## Question

**Is the spin Hall channel thickness with the lowest write current also the one with the lowest write energy?**

I am sizing the channel of a spin-orbit torque memory cell. My notes give its spin efficiency as $\theta\,[1-\operatorname{sech}(t/\lambda)]$, where $t$ is the thickness and $\lambda$ the spin diffusion length. This grows with $t$, so a thick channel looks better. But a thick channel also needs more current to reach a given current density, so there should be an optimum.

Since the Joule energy is $I^2R\tau$, I expected the thickness that minimizes the current to minimize the energy too, yet I get two different answers. Where does the sech come from, why do the optima differ, and can one show that each is the sole minimum? I would like numbers for a model Au–Pt alloy channel, for which I assume $\lambda$ = 1.7 nm.

## Answer

The optima do differ. Under the premises below, the threshold current is smallest at $t$ = 1.51 $\lambda$ and the Joule energy at $t$ = 2.45 $\lambda$. The reason is that $R$ depends on $t$ as well: where the current is stationary, the resistance is still falling, so the energy is still falling.

### Premises and conventions

The channel is a strip of length $L$, width $w$ and thickness $t$, occupying $0<z<t$. A charge current $I$ flows along its length. The free magnetic layer lies on the face $z=t$, and $\mathbf m$ is the unit vector along its uniform magnetization. The elementary charge is $e>0$.

1. **Fixed quantities.** The width $w$, the length $L$ and the duration $\tau$ of the rectangular write pulse are held fixed while $t$ is varied.
2. **Constant material parameters.** The resistivity $\rho$, the spin Hall angle $\theta$ and the spin diffusion length $\lambda$ are uniform and independent of thickness and current.
3. **No shunting.** All of $I$ flows in the channel. Spin transport is taken to first order in $\theta$, so it does not act back on the charge current, and the current density is uniform: $J=I/(wt)$.
4. **Spin diffusion.** Under the magnet, spin transport is diffusive and depends on $z$ alone. It is treated as stationary for the instantaneous values of $J$ and $\mathbf m$.
5. **Boundaries.** No spin crosses the face $z=0$. The face $z=t$ is an ideal sink for spin transverse to $\mathbf m$: the transverse spin accumulation vanishes there, and the transverse spin current that arrives is handed to the magnet.
6. **The same magnet at every thickness.** The magnet's parameters, including its damping, its temperature, its initial state and the criterion for a successful write, do not depend on $t$. The absorbed spin current is the sole drive; the Oersted field is left out of the model.
7. **Energy.** The write energy is the Joule heat released in the channel during the pulse.

### Step 1: The spin current delivered to the magnet

Let $\boldsymbol\sigma$ be the spin direction carried toward $+z$ by the spin Hall current. It lies in the film plane, perpendicular to the charge current, and we orient it so that $\theta J>0$. Its part transverse to the magnetization is

$$\boldsymbol\sigma_\perp=\mathbf m\times(\boldsymbol\sigma\times\mathbf m).$$

The diffusion equations are linear and have the same form for each spin component. The transverse part therefore obeys them by itself, and both its accumulation and its current are proportional to $\boldsymbol\sigma_\perp$. Call the coefficients $\mu(z)$ and $q(z)$. Here $\mu$ is the difference between the electrochemical potentials of the two spin directions divided by $e$, so it is a voltage. The spin current density $q$ has the units of a charge current density, and the flux of angular momentum is $(\hbar/2e)\,q$.

Each spin direction has conductivity $1/(2\rho)$. The spin current is the spin Hall term plus the diffusion term, and spin relaxation drains it at a rate proportional to $\mu$:

$$q=\theta J-\frac{1}{2\rho}\frac{d\mu}{dz},\qquad \frac{dq}{dz}=-\frac{\mu}{2\rho\lambda^2}.\tag{1}$$

The second relation defines $\lambda$. Since $\theta J$ is uniform, inserting the first relation into the second gives

$$\frac{d^2\mu}{dz^2}=\frac{\mu}{\lambda^2},\qquad q(0)=0,\qquad \mu(t)=0,\tag{2}$$

with the boundary conditions of premise 5. The solutions that vanish at $z=t$ are $\mu=A\sinh[(t-z)/\lambda]$. For these, (1) gives

$$q(z)=\theta J+\frac{A}{2\rho\lambda}\cosh\frac{t-z}{\lambda}.$$

The condition $q(0)=0$ fixes $A=-2\rho\lambda\theta J/\cosh(t/\lambda)$, so

$$q(z)=\theta J\left[1-\frac{\cosh[(t-z)/\lambda]}{\cosh(t/\lambda)}\right].\tag{3}$$

At the magnet the hyperbolic cosine in the numerator equals 1. With the reduced thickness $x=t/\lambda$, the delivered spin current density is

$$q(t)=\theta J\,\eta(x),\qquad \eta(x)=1-\operatorname{sech}x.\tag{4}$$

This is the efficiency in your notes. At the closed face, a diffusion current cancels the spin Hall current completely. The fraction $\operatorname{sech}x$ of that opposing current survives at the magnet and is subtracted from $\theta J$.

### Step 2: The threshold

Let the magnet have saturation magnetization $M_s$, thickness $d$, Gilbert damping $\alpha$ and gyromagnetic ratio of magnitude $\gamma$. Its spin angular momentum per area is $-(M_sd/\gamma)\,\mathbf m$, and it receives angular momentum at the rate $(\hbar/2e)\,q(t)\,\boldsymbol\sigma_\perp$ per area. With a dot for the time derivative, the Landau–Lifshitz–Gilbert equation becomes

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}-\frac{\gamma\hbar\,q(t)}{2eM_sd}\,\boldsymbol\sigma_\perp ,$$

where $\mathbf B_{\rm eff}$ is the magnet's effective field.

By premise 6, the channel enters this equation through the single number $q(t)$. Two channels that deliver the same $q(t)$ for the same time $\tau$ therefore produce the same motion. We take a magnet that can be written with such a pulse, and call $q_c$ the smallest delivered spin current density that writes it. The value of $q_c$ depends on the magnet, on $\tau$ and on the write criterion, but not on $t$. We can thus locate the optima without solving for the motion.

Setting $q(t)=q_c$ in (4) gives the threshold current density

$$J_c=\frac{q_c}{\theta\,\eta(x)}.\tag{5}$$

### Step 3: Current and energy as functions of thickness

Multiplying (5) by the cross-section $wt=w\lambda x$ gives the threshold current:

$$I_c=I_0\,\frac{x}{\eta(x)},\qquad I_0=\frac{w\lambda q_c}{\theta}.\tag{6}$$

The channel resistance is

$$R=\frac{\rho L}{wt}=\frac{R_0}{x},\qquad R_0=\frac{\rho L}{w\lambda}.\tag{7}$$

The Joule energy of a pulse at threshold, $E=I_c^2R\tau$, is then

$$E=E_0\,\frac{x}{\eta(x)^2},\qquad E_0=I_0^2R_0\tau=\frac{\rho Lw\lambda\tau\,q_c^2}{\theta^2}.\tag{8}$$

The scales $I_0$ and $E_0$ contain no $t$. Both problems therefore reduce to minimizing one family of functions,

$$f_n(x)=\frac{x}{\eta(x)^n},$$

with $n=1$ for the current and $n=2$ for the energy.

For $x\to0$, $\eta$ behaves as $x^2/2$, so $f_1$ diverges as $2/x$ and $f_2$ as $4/x^3$. For $x\to\infty$, $\eta$ tends to 1 and both grow as $x$. Each function is continuous and diverges at both ends, so each has a minimum at a finite thickness.

### Step 4: The condition for a minimum

Take the logarithmic derivative of $f_n$:

$$\frac{d\ln f_n}{d\ln x}=1-n\,s(x),\qquad s(x)=\frac{x\,\eta'(x)}{\eta(x)}.\tag{9}$$

The function $s$ is the relative gain in efficiency per relative increase in thickness. Using $\eta'=\operatorname{sech}x\tanh x$ and multiplying numerator and denominator by $\cosh x$,

$$s(x)=\frac{x\tanh x}{\cosh x-1}.\tag{10}$$

A stationary point requires $s=1/n$. The two conditions are

$$\boxed{\cosh x_I-1=x_I\tanh x_I}\qquad\text{(current)},\tag{11}$$

$$\boxed{\cosh x_E-1=2x_E\tanh x_E}\qquad\text{(energy)},\tag{12}$$

to be solved for positive $x$.

### Step 5: Each minimum is unique

It suffices to show that $s$ decreases strictly. The half-angle identity $(\cosh x-1)/\sinh x=\tanh(x/2)$ turns (10) into

$$s(x)=\frac{x\coth(x/2)}{\cosh x}.$$

This tends to 2 as $x\to0$ and to 0 as $x\to\infty$. The derivative of $\ln\coth(x/2)$ is $-1/\sinh x$, so

$$\frac{d\ln s}{dx}=\frac1x-\frac{1}{\sinh x}-\tanh x.$$

For $x>0$ we have $\tanh x<x$, and hence $1/x<\coth x$. The same half-angle identity gives $\coth x-1/\sinh x=\tanh(x/2)$. Therefore

$$\frac{d\ln s}{dx}<\tanh\frac x2-\tanh x<0,\tag{13}$$

where the last inequality holds because $\tanh$ is increasing.

So $s$ falls strictly from 2 to 0 and passes once through each of the values 1 and 1/2. By (9), $f_n$ decreases before its crossing and increases after it, which makes the crossing its global minimum. A falling $s$ reaches 1 before it reaches 1/2, so $x_I<x_E$.

To bracket the roots, evaluate (10): $s(1)$ = 1.40, $s(2)$ = 0.698 and $s(3)$ = 0.329. Thus $x_I$ lies between 1 and 2, and $x_E$ between 2 and 3. Solving (11) and (12) numerically in these intervals gives:

| Minimized quantity | $t/\lambda$ | $\eta$ | $I_c/I_0$ | $E/E_0$ |
|---|---|---|---|---|
| Current | 1.506 | 0.577 | 2.609 | 4.522 |
| Energy | 2.447 | 0.828 | 2.955 | 3.568 |

Equations (11) and (12) contain no parameters. Within premises 1–7, the optimal thicknesses $t_I=x_I\lambda$ and $t_E=x_E\lambda$ are set by $\lambda$ alone, while the minimum current and the minimum energy are proportional to $I_0$ and $E_0$, respectively. Driving at a fixed multiple of the threshold multiplies (6) and (8) by constants and leaves both optima where they are.

### Step 6: What one optimum costs in the other quantity

Equation (9) settles the point about $I^2R\tau$. At $x_I$ we have $s=1$, so

$$\left.\frac{d\ln E}{d\ln t}\right|_{t_I}=1-2=-1.$$

A small increase in thickness leaves the current unchanged to first order and lowers the energy in the same proportion as the resistance. At $x_E$ we have $s=1/2$, so $d\ln I_c/d\ln t=1/2$. There the relative rise of $I_c^2$ just cancels the relative fall of $R$.

From the table, choosing $t_I$ costs 26.7% more energy than the minimum, and choosing $t_E$ costs 13.3% more current than the minimum. Below $t_I$, thickening the channel lowers both quantities. Above $t_E$, thinning it lowers both. Between the two, one is traded against the other.

In that interval the ratio $f_1(x)/f_1(x_I)$ rises from 1, while $f_2(x)/f_2(x_E)$ falls to 1. They cross once, at a point $x_*$ where the larger of the two ratios is as small as possible. Since $f_2=f_1/\eta$, equating them gives

$$\eta(x_*)=\frac{f_1(x_I)}{f_2(x_E)},\qquad x_*=\operatorname{arcosh}\frac{1}{1-\eta(x_*)}.\tag{14}$$

This yields $x_*$ = 1.99, where current and energy each exceed their own minimum by 4.2%.

The threshold current and the write energy, each divided by its own minimum, are plotted against $x=t/\lambda$ with $w$, $L$, $\tau$ and the material parameters held fixed. The current is lowest at $x_I$ = 1.51, where the energy is still falling, and the energy is lowest at $x_E$ = 2.45, where the current is already rising. Both minima are shallow, so the curves cross at $x_*$ only slightly above 1.

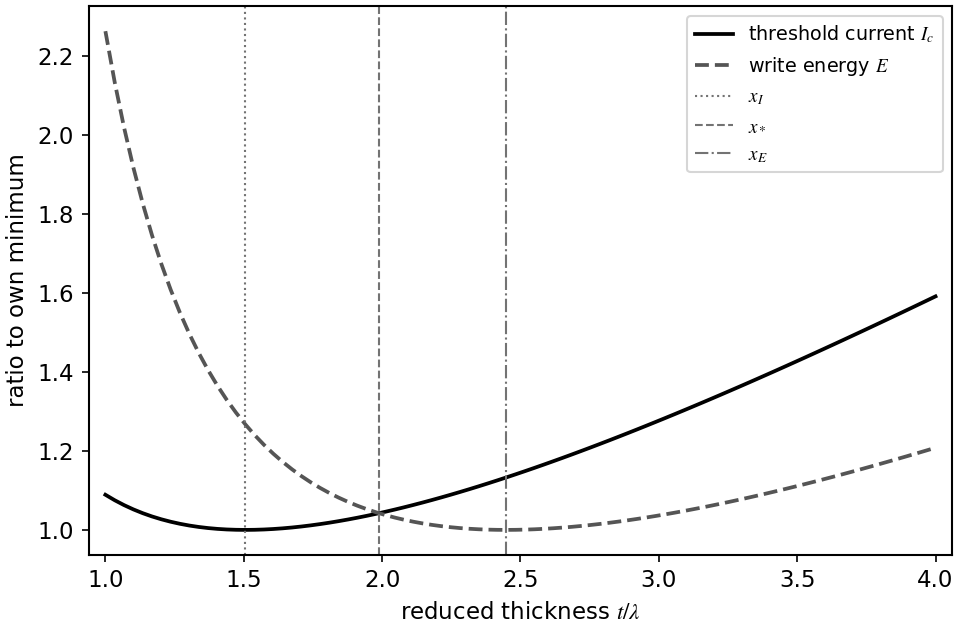

### Numerical illustration: a model Au–Pt channel

Take the assumed $\lambda$ = 1.7 nm from the question. The other parameters are also assumed, so the results belong to this model and are not measured properties of the alloy:

- spin Hall angle $\theta$ = 0.3 and resistivity $\rho$ = 8 × 10⁻⁷ Ω m;
- width $w$ = 50 nm and length $L$ = 100 nm;
- pulse length $\tau$ = 1 ns, with a threshold $q_c$ = 2 × 10¹¹ A/m² at that pulse length.

The scales in (6)–(8) are $I_0$ = 0.0567 mA, $R_0$ = 941 Ω and $E_0$ = 3.02 fJ. Equations (5)–(8), with the channel voltage $V=I_cR$, then give:

| Quantity | Lowest current | Equal excess, eq. (14) | Lowest energy |
|---|---|---|---|
| $t$ (nm) | 2.56 | 3.38 | 4.16 |
| $\theta\eta$ | 0.173 | 0.219 | 0.248 |
| $J_c$ (A/m²) | 1.16 × 10¹² | 9.12 × 10¹¹ | 8.05 × 10¹¹ |
| $I_c$ (mA) | 0.148 | 0.154 | 0.167 |
| $R$ (Ω) | 625 | 473 | 385 |
| $V$ (mV) | 92.4 | 72.9 | 64.4 |
| $E$ (fJ) | 13.7 | 11.2 | 10.8 |

The model channel has its lowest threshold current, 0.148 mA, at a thickness of **2.56 nm**, and its lowest write energy, 10.8 fJ, at **4.16 nm**.